## How much of $T_c$ in RbH₂PO₄ could come from distant dipoles in the Slater–Takagi model?

**Question.** I am applying the four-bond cluster solution for KH₂PO₄ to RbH₂PO₄, with $T_c$ = 147 K. It gives

$$\chi=\frac{N\mu^2}{\varepsilon_0 kT}\,\frac{1+b}{2a+2b+d-1},\qquad 2a+2b+d=1\ \text{ at } T_c,$$

where $a=e^{-e/kT}$, $b=e^{-w/kT}$ and $d=e^{-w_1/kT}$ belong to the 4 lateral, 8 singly charged and 2 doubly charged proton configurations of a PO₄ group. The two polar configurations have energy zero. All these energies depend on the four protons around one group. Where does the derivation use the absence of any coupling between distant groups, and what is the first correction if I put such a coupling in?

---

**Answer.** The assumption enters where the field acting on a bond is written down. A long-range coupling $J$ adds a term to that field, and the condition for $T_c$ becomes

$$2a+2b+d=1+(1+b)\frac{J}{kT_c}.$$

In the model below, with an assumed $J$ of 1 meV, this accounts for 13.7 K of the 147 K.

### Where the assumption enters

Give each hydrogen bond a variable $s=\pm1$, with all $s=+1$ in the "up" polar state. A group has the polarisation $p=\tfrac14\sum s$ over its four bonds, and its dipole along the polar axis is $\mu p$. There are $N$ groups per volume, so $P=N\mu m$ with $m=\langle s\rangle$. The field $E$ is the macroscopic one, and $\chi=P/\varepsilon_0E$ in the limit of small $E$.

Each bond belongs to two groups, so the field gives it the energy $-\tfrac12\mu E s$, or in units of $kT$

$$-\eta s,\qquad \eta=\frac{\mu E}{2kT}.$$

**This is the step in question:** $\eta$ contains the field $E$ and nothing from the polarisation of the rest of the crystal.

In the cluster approximation, each of the two groups sharing a bond acts on it through an effective field $\varphi$. If one group is treated explicitly, its bonds feel $x=\eta+\varphi$. Summing over its 16 configurations gives

$$Z=2\cosh4x+8b\cosh2x+4a+2d,$$

$$m=\frac14\frac{\partial\ln Z}{\partial x}=\frac{\sinh4x+2b\sinh2x}{\cosh4x+4b\cosh2x+2a+d}.$$

A single bond feels both groups as fields, so also $m=\tanh y$ with $y=\eta+2\varphi=2x-\eta$. For small fields the two expressions become

$$m=\frac{4(1+b)}{1+4b+2a+d}\,x,\qquad m=2x-\eta.$$

Eliminating $x$ gives

$$m=\frac{1+b}{2a+2b+d-1}\,\frac{\mu E}{kT},$$

which is your susceptibility.

### Putting the coupling back

Take the simplest long-range energy, the same for every pair among $M$ groups:

$$H_{\rm lr}=-\frac{J}{2M}\Big(\sum_i p_i\Big)^2,\qquad M\to\infty.$$

Here $J$ is independent of temperature and describes the coupling that remains at fixed macroscopic field. In this limit each group sees the mean polarisation, so $\mu E$ is replaced by $\mu E+Jm$. The linear result becomes

$$m=\frac{1+b}{2a+2b+d-1}\left(\frac{\mu E}{kT}+\frac{J}{kT}m\right),$$

and solving for $m$ gives

$$\chi=\frac{N\mu^2}{\varepsilon_0kT}\,\frac{1+b}{2a+2b+d-1-(1+b)J/kT}.$$

I use $T_c$ for the temperature where this diverges.

Now let $T_0$ be the short-range value, where $2a+2b+d=1$. Near it,

$$2a+2b+d-1\simeq\frac{2ae+2bw+dw_1}{kT_0^2}\,(T_c-T_0).$$

Setting this equal to $(1+b)J/kT_0$ gives the first correction:

$$\boxed{T_c-T_0\simeq\frac{(1+b)\,J\,T_0}{2ae+2bw+dw_1}}$$

with $a$, $b$, $d$ taken at $T_0$. For $J>0$ it raises $T_c$. In the Slater limit $b=d=0$ we have $2a=1$ and $kT_0=e/\ln2$, so the shift is $k(T_c-T_0)\simeq J/\ln2$.

### Size for $T_c$ = 147 K

One temperature cannot fix four energies. I therefore assume $w$ = 50 meV, $w_1$ = 200 meV and $J$ = 1 meV, and let $T_c$ determine $e$:

$$e=-kT_c\ln\left\{\tfrac12\left[1-2b-d+(1+b)\frac{J}{kT_c}\right]\right\}.$$

| Quantity | Value |
|---|---|
| $e$ fitted with $J=0$ | 9.28 meV |
| $e$ fitted with the assumed $J$ | 8.26 meV |
| $T_0$, second fit with $J$ switched off | 133 K |
| $T_c-T_0$, from the full condition | 13.7 K |
| $T_c-T_0$, from the boxed formula | 14.5 K |

So the coupling supplies 9.3 % of $T_c$ in this model. Leaving it out of the fit raises the inferred $e$ by 12 %. These figures belong to the assumed energies; 147 K alone does not tell you what $J$ is in RbH₂PO₄.

The part of $T_c$ due to the coupling grows almost in proportion to $J$, and the boxed formula overestimates it increasingly as $J$ rises. The curves show $T_c-T_0$ against $J$ with $T_c$ = 147 K, $w$ = 50 meV and $w_1$ = 200 meV held fixed, and $e$ fitted anew for each $J$.

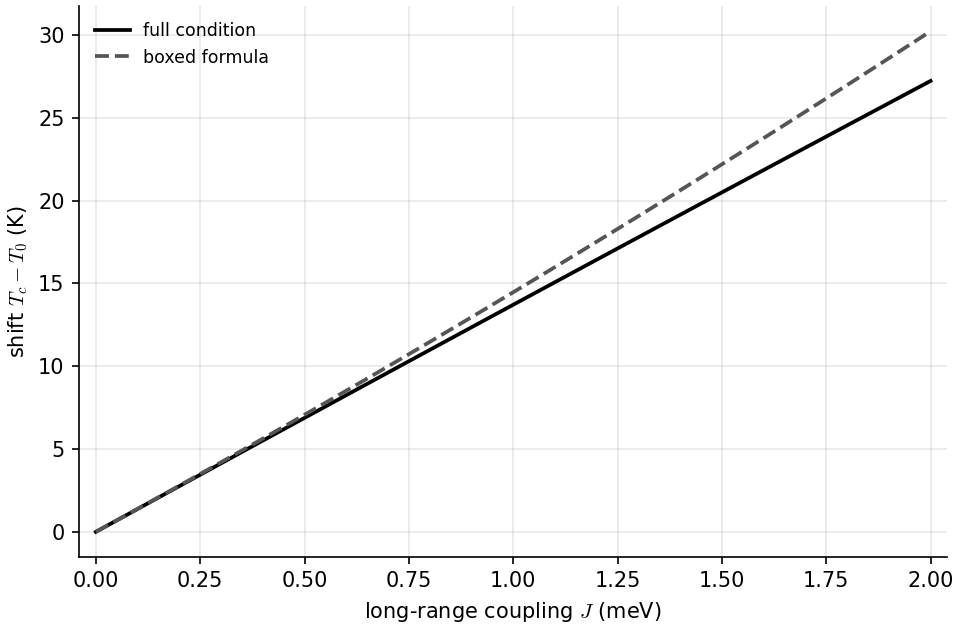

### Does the transition stay continuous?

That needs the next order in $m$. At $E=0$ put $j=J/kT$, so that $\eta=jm/2$. Equating the two expressions for $m$, with $2x=y+\eta$, gives

$$\sinh(y+2\eta)+2b\left[\sinh\eta-\cosh(y+\eta)\sinh y\right]=(2a+d)\sinh y.$$

Divide by $\sinh y$, use $m=\tanh y$ and expand to order $m^2$:

$$2a+2b+d-1-(1+b)j=K m^2,$$

$$K=\frac{j^2}{2}+\frac{j^3}{6}-b\left(1+\frac{3j}{2}+\frac{j^2}{4}-\frac{j^3}{24}\right).$$

The left side is $2a+d-1+b(2-j)-j$. It rises with temperature for $0\le j<2$ and vanishes at $T_c$. The sign of $K$ at $T_c$ then decides:

- **$K<0$:** the solution with small $m$ lies below $T_c$ and grows continuously from zero on cooling.
- **$K>0$:** the solution with small $m$ lies above $T_c$, so the polarisation cannot grow continuously from zero as the crystal cools through $T_c$.

Without the coupling $K=-b$, which is the continuous case. For small $b$ the sign changes near $j^2=2b$. With the assumed $w$ and $T_c$ held at 147 K, that estimate gives $J$ = 2.49 meV, while the root of $K$ lies at 2.78 meV. The assumed 1 meV is below both, so here the correction moves $T_c$ and leaves the onset of polarisation continuous.